# Defect-clock moments at threshold-shift failure

I use these premises throughout.

- New defects in one transistor arrive as a Poisson process. The mean number by stress time $t$ is $N(t)$, a continuous, strictly increasing function that starts at $N(0)=0$ and grows without bound.
- Each defect adds a permanent, positive threshold shift. The shifts are exponentially distributed with mean $h$, independent of one another and of the arrival times.
- The transistor fails at the time $T$ when the summed shift first exceeds the criterion $V_c>0$.

I write $v=V_c/h$ and $u=N(T)$. Two counts must be kept apart. The integer $K$ is the number of defects that the failing transistor itself holds. The real number $u$ is the mean defect number, over all nominally identical transistors, at the moment this one fails. Both are random: $K$ through the step heights, $u$ through $T$. I call $u$ the defect clock at failure. Angle brackets denote expectation values.

## Problem 1: from stress time to the defect clock

**Task.** Show that on the clock $N(t)$ the waiting times between defects are independent exponentials of mean 1, whatever the shape of $N(t)$. Find the density of the clock reading at the $k$-th defect.

**Solution.** The number of defects arriving between $t_a$ and $t_b$ is Poisson with mean $N(t_b)-N(t_a)$, and counts in disjoint intervals are independent. If I label time by the clock reading, an interval of clock length $x$ holds a Poisson number with mean $x$. The process has become one of unit rate.

After any defect, the chance of no further defect within a clock length $x$ is $e^{-x}$. The waiting times are therefore independent exponentials with mean 1 and variance 1. The clock reading $U_k$ at the $k$-th defect is the sum of $k$ of them and has the gamma density

$$g_k(u)=\frac{u^{k-1}e^{-u}}{(k-1)!},\qquad \langle U_k\rangle=k,\qquad \operatorname{Var}U_k=k .$$

The kinetics $N(t)$ has dropped out. It returns when I convert clock readings to seconds.

## Problem 2: how many defects does failure take?

**Task.** Find the distribution of $K$ and the mean total shift just after failure.

**Solution.** Let $S_m$ be the sum of the first $m$ shifts, with $S_0=0$. Failure takes $K=m+1$ defects when $S_m\le V_c$ and $S_{m+1}>V_c$. Since the sums increase with $m$,

$$P(K=m+1)=P(S_m\le V_c)-P(S_{m+1}\le V_c).$$

For $m\ge1$, $S_m/h$ has the density $g_m$ of Problem 1. Integration by parts gives

$$\int_0^v\frac{w^{m}e^{-w}}{m!}\,dw=-\frac{v^m e^{-v}}{m!}+\int_0^v\frac{w^{m-1}e^{-w}}{(m-1)!}\,dw ,$$

so the difference is

$$P(K=m+1)=p_m(v)=e^{-v}\frac{v^m}{m!},\qquad m=0,1,2,\dots$$

For $m=0$ the difference is $1-(1-e^{-v})=e^{-v}$, which fits the same formula. Hence $K=1+M$, where $M$ is Poisson with mean $v$, and

$$\langle K\rangle=1+v,\qquad \operatorname{Var}K=v .$$

The added 1 is the defect that carries the sum over the criterion. An exponential step has no memory: given that it exceeds the remaining gap, its excess is again exponential with mean $h$. The mean shift just after failure is therefore $V_c+h$. This equals $h\langle K\rangle$, as Wald's identity requires.

## Problem 3: mean and variance of the clock at failure

**Task.** Derive the mean and variance of $u$, then all its cumulants.

**Solution.** The clock at failure is $u=U_K$. The number $K$ depends on the shifts alone, and the shifts are independent of the waiting times. For fixed $K$, Problem 1 gives mean $K$ and variance $K$. The laws of total expectation and total variance then give

$$\boxed{\langle u\rangle=\langle K\rangle=1+\frac{V_c}{h}},$$

$$\boxed{\operatorname{Var}u=\langle K\rangle+\operatorname{Var}K=1+\frac{2V_c}{h}} .$$

I can read off the two sources of spread. Random arrival contributes $1+v$ and random step height contributes $v$.

For the higher cumulants I take $s<1$. A unit exponential has $\langle e^{sx}\rangle=1/(1-s)$, so averaging $(1-s)^{-K}$ over $K=1+M$ gives

$$\langle e^{su}\rangle=\frac{1}{1-s}\exp\!\left(\frac{vs}{1-s}\right).$$

The logarithm is $-\ln(1-s)+vs/(1-s)$. Its $r$-th derivative at $s=0$ is the cumulant

$$\kappa_r=(r-1)!+r!\,v .$$

The cases $r=1$ and $r=2$ return the boxed results. The same function is the generating function of the Laguerre polynomials $L_r$ at argument $-v$. Comparing powers of $s$ gives the raw moments

$$\langle u^r\rangle=r!\,L_r(-v),\qquad r=0,1,2,\dots$$

## Problem 4: the whole distribution

**Task.** Find the density of $u$ and the fraction $F(u)$ failed by clock reading $u$. What fraction has failed when the mean shift $hN(t)$ reaches $V_c$?

**Solution.** I weight the gamma densities with the probabilities of Problem 2:

$$f(u)=\sum_{m=0}^{\infty}e^{-v}\frac{v^m}{m!}\,\frac{u^m e^{-u}}{m!}=e^{-u-v}I_0\!\left(2\sqrt{uv}\right),$$

where the sum is the power series of the modified Bessel function $I_0$.

For the failed fraction, let $C$ be the number of defects present at clock reading $u$, a Poisson variable with mean $u$. The transistor has failed if $C\ge K=1+M$, that is, if $C>M$. So I compare two independent Poisson variables, one with mean $u$ and one with mean $v$:

$$F(u)=P(C>M)=\sum_{m=0}^{\infty}p_m(v)\,\frac{1}{m!}\int_0^u x^m e^{-x}\,dx .$$

The mean shift reaches the criterion at $u=v$. There $C$ and $M$ have the same distribution, so $C>M$ and $C<M$ are equally likely. The chance of a tie is $\sum_m p_m(v)^2=e^{-2v}I_0(2v)$, and

$$F(v)=\tfrac12\left[1-e^{-2v}I_0(2v)\right]<\tfrac12 .$$

The median transistor thus outlives the time at which the mean shift meets the criterion.

At early times $f(0)=e^{-v}$ gives $F(u)/u\to e^{-v}$ as $u\to0$. The factor $e^{-v}$ is the chance that a single step exceeds $V_c$, so the earliest failures are failures by the first defect.

## Problem 5: the spread of log lifetime

**Task.** Let $N(t)=N_1(t/t_1)^n$ with $n>0$. Find the standard deviation of $\ln T$ for any $v$, and its limits for small and large $v$.

**Solution.** Inverting the power law gives

$$T=t_1\left(\frac{u}{N_1}\right)^{1/n},\qquad \ln T=\ln t_1+\frac{\ln u-\ln N_1}{n}.$$

With $\sigma(v)$ for the standard deviation of $\ln u$, the standard deviation of $\ln T$ is $\sigma(v)/n$.

*Any $v$.* For fixed $K=k$, $\langle U_k^s\rangle=\Gamma(k+s)/\Gamma(k)$. The logarithm of this generates the cumulants of $\ln U_k$, so its mean is $\psi(k)$ and its variance $\psi'(k)$, with $\psi$ the digamma function. Total variance gives

$$\sigma^2(v)=\langle\psi'(K)\rangle+\operatorname{Var}\psi(K).$$

*Dependence on $v$.* Differentiating the Poisson weights gives $\frac{d}{dv}\langle q(K)\rangle=\langle q(K+1)-q(K)\rangle$ for the functions $q$ used here. With $\psi(k+1)=\psi(k)+1/k$, the mean of $\ln u$ obeys

$$\frac{d}{dv}\langle\ln u\rangle=\left\langle\frac1K\right\rangle=\frac{1-e^{-v}}{v}.$$

It starts from $\psi(1)=-\gamma_E$, with $\gamma_E$ Euler's constant, and integrates to

$$\langle\ln u\rangle=\ln v+E_1(v),\qquad E_1(v)=\int_v^\infty\frac{e^{-x}}{x}\,dx .$$

The second moment is $\langle\psi'(K)+\psi(K)^2\rangle$. Since $\psi'(k+1)=\psi'(k)-1/k^2$, the terms in $1/k^2$ cancel and its derivative is $2\langle\psi(K)/K\rangle$. Therefore

$$\frac{d\sigma^2}{dv}=2\left\langle\frac{\psi(K)}{K}\right\rangle-2\langle\psi(K)\rangle\left\langle\frac1K\right\rangle=2\operatorname{Cov}\!\left(\psi(K),\frac1K\right)<0 .$$

The sign follows because $\psi(K)$ rises with $K$ while $1/K$ falls. So $\sigma$ decreases steadily with $v$.

*Small $v$.* As $v\to0$, $K\to1$ and $\sigma^2\to\psi'(1)=\pi^2/6$. For every $v>0$ this gives the ceiling

$$\frac{\sigma(v)}{n}<\frac{\pi}{n\sqrt6}.$$

*Large $v$.* I write $u=(1+v)(1+\delta)$. Then $\langle\delta\rangle=0$, and the standard deviation of $\delta$ is $\sqrt{1+2v}/(1+v)$, which approaches $\sqrt{2/v}$. I must show that the remainder $\rho=\ln(1+\delta)-\delta$ does not alter this.

- For $\delta\ge-\frac12$, $|\rho|\le\delta^2$. The fourth central moment of $u$ is $\kappa_4+3\kappa_2^2=6+24v+3(1+2v)^2$, so $\langle\delta^4\rangle$ is of order $1/v^2$. This part of the root-mean-square remainder is at most of order $1/v$.
- For $\delta<-\frac12$, I use $I_0(z)\le e^z$, which gives $f(u)\le e^{-(\sqrt v-\sqrt u)^2}$. On $u<(1+v)/2$ this bound falls exponentially with $v$, and $\rho^2$ is integrable at $u=0$. This part vanishes faster than any power of $1/v$.

The standard deviations of $\ln u$ and $\delta$ differ by at most the root-mean-square remainder. That is of order $1/v$, against a leading term of order $1/\sqrt v$. Hence

$$\boxed{\operatorname{sd}(\ln T)\simeq\frac1n\sqrt{\frac{2h}{V_c}}\qquad (V_c\gg h)} .$$

I now put the full $\sigma(v)$ beside the limiting form and beside the relative spread of $u$:

| $v=V_c/h$ | $\sigma(v)$ | $\sqrt{2/v}$ | $\sqrt{1+2v}/(1+v)$ |
|---|---|---|---|
| 1 | 1.17 | 1.41 | 0.866 |
| 4 | 0.753 | 0.707 | 0.600 |
| 16 | 0.360 | 0.354 | 0.338 |

At $v=1$ the limiting form lies above $\sigma$; at $v=4$ and $v=$ 16 it lies below. The relative spread of $u$ lies below $\sigma$ in all three rows. For $v<12/\pi^2$ the limiting form exceeds even the ceiling $\pi/\sqrt6$, so there it must overestimate the spread.

Over what range of $v$ does the limiting form follow the full spread? The plot shows $\sigma(v)$ with its ceiling, the limiting form and the relative spread of $u$; the exponent $n$ does not enter, since all are spreads on the clock $u$. At small $v$ the limiting form climbs through the ceiling while $\sigma$ levels off beneath it; the two cross between $v=1$ and $v=4$, and at $v=$ 16 the limiting form is only 1.7 % too low.

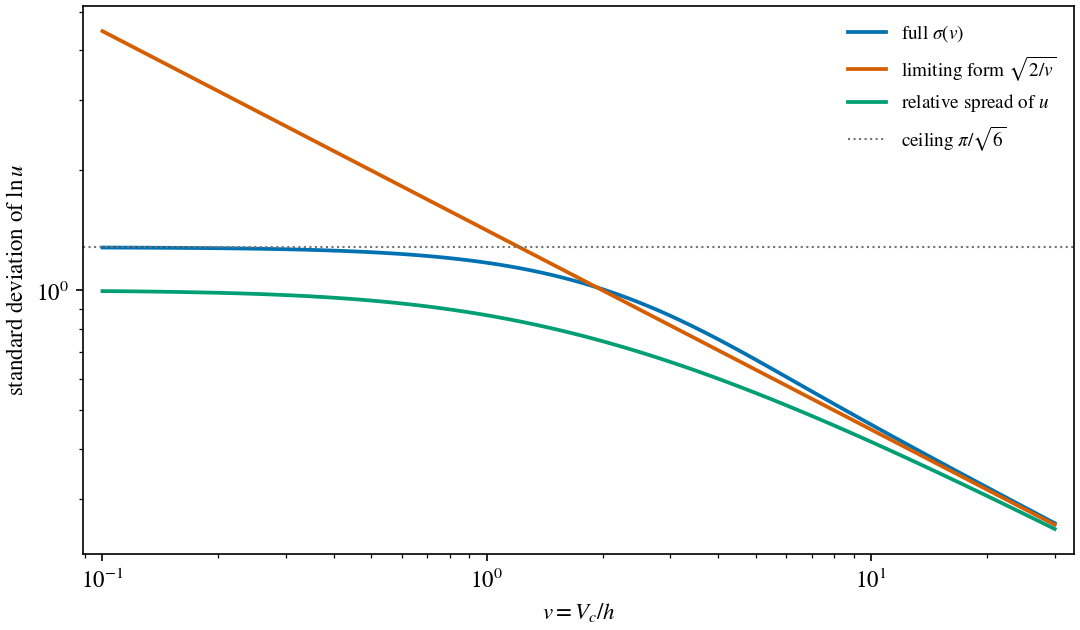

## Problem 6: a nanosheet transistor with a mean step below the criterion

**Task.** A model nanosheet transistor fails at a threshold shift of 30 mV. I assume a mean step of 25 mV and a power law with assumed exponent $n=$ 0.25, holding from the start of stress. I also assume a mean defect number $N_1=$ 0.5 at the reference time $t_1=$ 10000 s. Find the clock moments, the spread of $\ln T$, the median lifetime, and the time $t_p$ by which 10 % of the transistors have failed.

**Solution.** *Clock moments.* The ratio is $v=$ 1.20. Problem 3 gives

- mean clock reading at failure: $\langle u\rangle=1+v=$ 2.20;
- variance: $1+2v=$ 3.40;
- standard deviation: 1.84.

The mean number of defects in the failing transistor is also 2.20. A fraction $e^{-v}=$ 0.301 of the transistors fails at the first defect. The mean shift just after failure is $V_c+h=$ 55 mV.

*Spread of log lifetime.* I evaluate $\sigma(v)$ from Problem 5 and divide by $n$:

| Expression for the standard deviation of $\ln T$ | Value |
|---|---|
| $\sigma(v)/n$, valid at any $v$ | 4.56 |
| $\sqrt{2/v}/n$, limiting form | 5.16 |
| $\sqrt{1+2v}/[n(1+v)]$, relative spread of $u$ over $n$ | 3.35 |
| $\pi/(n\sqrt6)$, ceiling | 5.13 |

The limiting form lies above the ceiling, so it cannot serve for this transistor. The third expression errs the other way. The boxed mean and variance of $u$ keep their form at this $v$, because their derivation used no large ratio.

*Lifetimes.* I solve $F(u)=\frac12$ for the median clock reading and $F(u_p)=p$ for the early one, with $p=$ 10 %. The roots are 1.74 and 0.325. The power law turns clock readings into times:

| Event | Clock reading | Time (s) |
|---|---|---|
| 10 % failed | 0.325 | 1790 |
| mean shift equals $V_c$ | 1.20 | 3.32 × 10⁵ |
| half failed | 1.74 | 1.46 × 10⁶ |

When the mean shift equals the criterion, the failed fraction is $F(v)=$ 36.2 %. The median lifetime is 4.40 times as long as the time at which that happens, and 818 times as long as $t_p$.

*Mean lifetime.* Here $1/n=4$, so the moment formula of Problem 3 applies directly:

$$\langle T\rangle=\frac{t_1}{N_1^4}\,\langle u^4\rangle=\frac{t_1}{N_1^4}\,4!\,L_4(-v).$$

This gives 4.36 × 10⁷ s, which is 29.9 times the median. The exponent $1/n$ weights the late failures so strongly that the mean lifetime does not describe the typical transistor of this model.

*What the step size does.* At fixed $V_c$ and $n$, a smaller mean step raises $v$ and, by Problem 5, narrows the distribution of $\ln T$. A larger mean step widens it up to the ceiling $\pi/(n\sqrt6)$. In that limit every transistor fails at its first defect, and the remaining spread is that of a single random arrival.